## Reading overlay from a pupil whose copolar asymmetry cannot see it

**Problem.** An upper and a lower copper line grating, parallel and of equal period $P$ = 600 nm, lie on absorbing silicon. Pads A and B have programmed shifts $+b$ and $-b$, with $b$ = 20 nm, plus a common overlay error $\varepsilon$. The zero-order readings below, in detector units, were made for this exercise. Superscripts $\pm$ denote incident in-plane wavevector $\pm\mathbf k$, with components along and across the lines.

| Reading | A, $+$ | A, $-$ | B, $+$ | B, $-$ |
|---|---|---|---|---|
| $C$: p in, p out | 520100 | 500200 | 512300 | 492500 |
| $X$: s in, p out | 22940 | 20110 | 21080 | 21640 |

Errors are independent, with standard deviation $v$ = 200 for each $C$ and $u$ = 10 for each $X$. Each reading is a reflectance times a gain $g_\pm$ that depends on the sign of $\mathbf k$ alone. Find $\gamma=g_+/g_-$, $\varepsilon$ and the signal strength.

### What reciprocity fixes

Model all materials as nonmagnetic with scalar complex permittivities, under lossless air. For solutions 1 and 2 at $\mathbf k$ and $-\mathbf k$ and the same frequency, Maxwell's equations give

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=0 .$$

Integrate over one period. The Bloch phases cancel, so the side faces cancel; the fields vanish deep in the silicon. The flux through a plane in the air is therefore zero.

There, let $\mathbf i$ and $\mathbf u$ be the tangential electric fields of the downgoing and upgoing waves. Then $\mathbf H\times\hat{\mathbf z}=Y(\mathbf u-\mathbf i)$, where $\hat{\mathbf z}$ points up and $Y$ is diagonal on the p and s axes and equal for $\pm\mathbf k$. Diffracted orders have $\mathbf i=0$ and drop out. The zero order leaves

$$2(\mathbf i_1\cdot Y\mathbf u_2-\mathbf i_2\cdot Y\mathbf u_1)=0 .$$

With flux-normalised amplitudes $Y^{1/2}\mathbf i$, $Y^{1/2}\mathbf u$ and the same tangential axes for both signs, this reads $r(-\mathbf k)=r(\mathbf k)^T$. Hence, with the outgoing polarisation as first index,

$$R_{pp}(\mathbf k)=R_{pp}(-\mathbf k),\qquad R_{ss}(\mathbf k)=R_{ss}(-\mathbf k),$$

$$|r_{ps}(\mathbf k)|^2-|r_{ps}(-\mathbf k)|^2=|r_{ps}(\mathbf k)|^2-|r_{sp}(\mathbf k)|^2 .$$

Absorption and overlay leave these relations intact.

### Inversion

Copolar asymmetry is pure gain:

$$\gamma=\frac{C_A^++C_B^+}{C_A^-+C_B^-}.$$

For mirror-symmetric lines, a half-turn about the surface normal exchanges $\pm\mathbf k$ and reverses the total shift $d$. The cross-polar difference is thus odd in $d$, with period $P$. The model keeps its first harmonic. With $G=2\pi/P$ and $j=A,B$,

$$D_j=\frac{X_j^+}{\gamma}-X_j^-=\kappa\sin\theta_j,\qquad \theta_{A,B}=G(\varepsilon\pm b).$$

Here the signal strength $\kappa$ includes $g_-$. Dividing the sum by the difference gives, for $|\varepsilon|<P/4$,

$$\tan G\varepsilon=\tan Gb\,\frac{D_A+D_B}{D_A-D_B},\qquad \kappa=\frac{D_A-D_B}{2\cos G\varepsilon\,\sin Gb}.$$

### Errors

To first order, with $P$ and $b$ exact, the relative error $w=u_\gamma/\gamma$ obeys

$$w^2=2v^2\left[\frac1{(C_A^++C_B^+)^2}+\frac1{(C_A^-+C_B^-)^2}\right].$$

Differentiating $D_j=\kappa\sin\theta_j$ and solving for the parameters,

$$d\varepsilon=\frac{\sin\theta_A\,dD_B-\sin\theta_B\,dD_A}{\kappa G\sin2Gb},\qquad d\kappa=\frac{\cos\theta_B\,dD_A-\cos\theta_A\,dD_B}{\sin2Gb}.$$

Write either as $df=f_A\,dD_A+f_B\,dD_B$. The gain error is shared by both pads, so its contributions add before squaring:

$$u_f^2=(f_A^2+f_B^2)(1+\gamma^{-2})u^2+\left(\frac{f_AX_A^++f_BX_B^+}{\gamma}\right)^2w^2 .$$

### Answer

| Parameter | Value | Standard error |
|---|---|---|
| $\gamma$ | 1.03999 | 0.00041 |
| $\varepsilon$ (nm) | 3.53 | 0.16 |
| $\kappa$ (detector units) | 7986 | 47 |

Setting $\gamma=1$ would instead return $\varepsilon$ = 13.50 nm, displaced by more than the standard error. The copolar channel carries no overlay asymmetry, and for that reason it calibrates the channel that does.

The inversion for $\varepsilon$ is repeated here with the gain ratio varied, while the four $X$ readings, $P$ = 600 nm and $b$ = 20 nm are held fixed. The inferred overlay falls steadily as the gain ratio rises, from 13.50 nm without correction to 3.53 nm at the ratio fixed by the copolar readings.

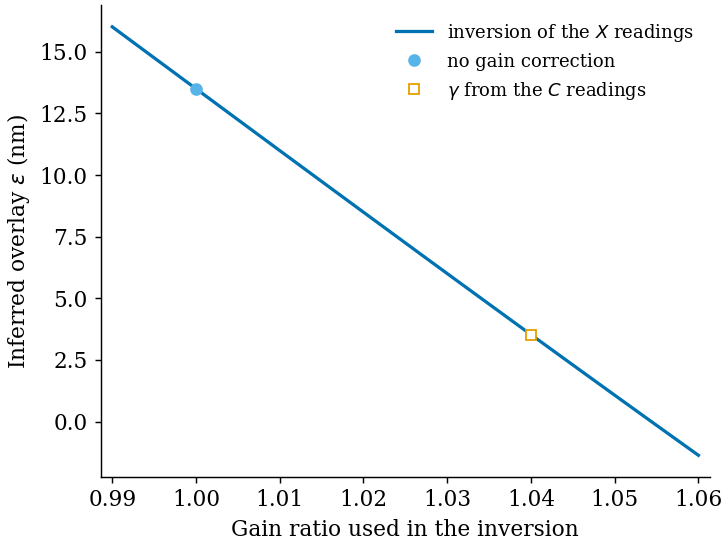

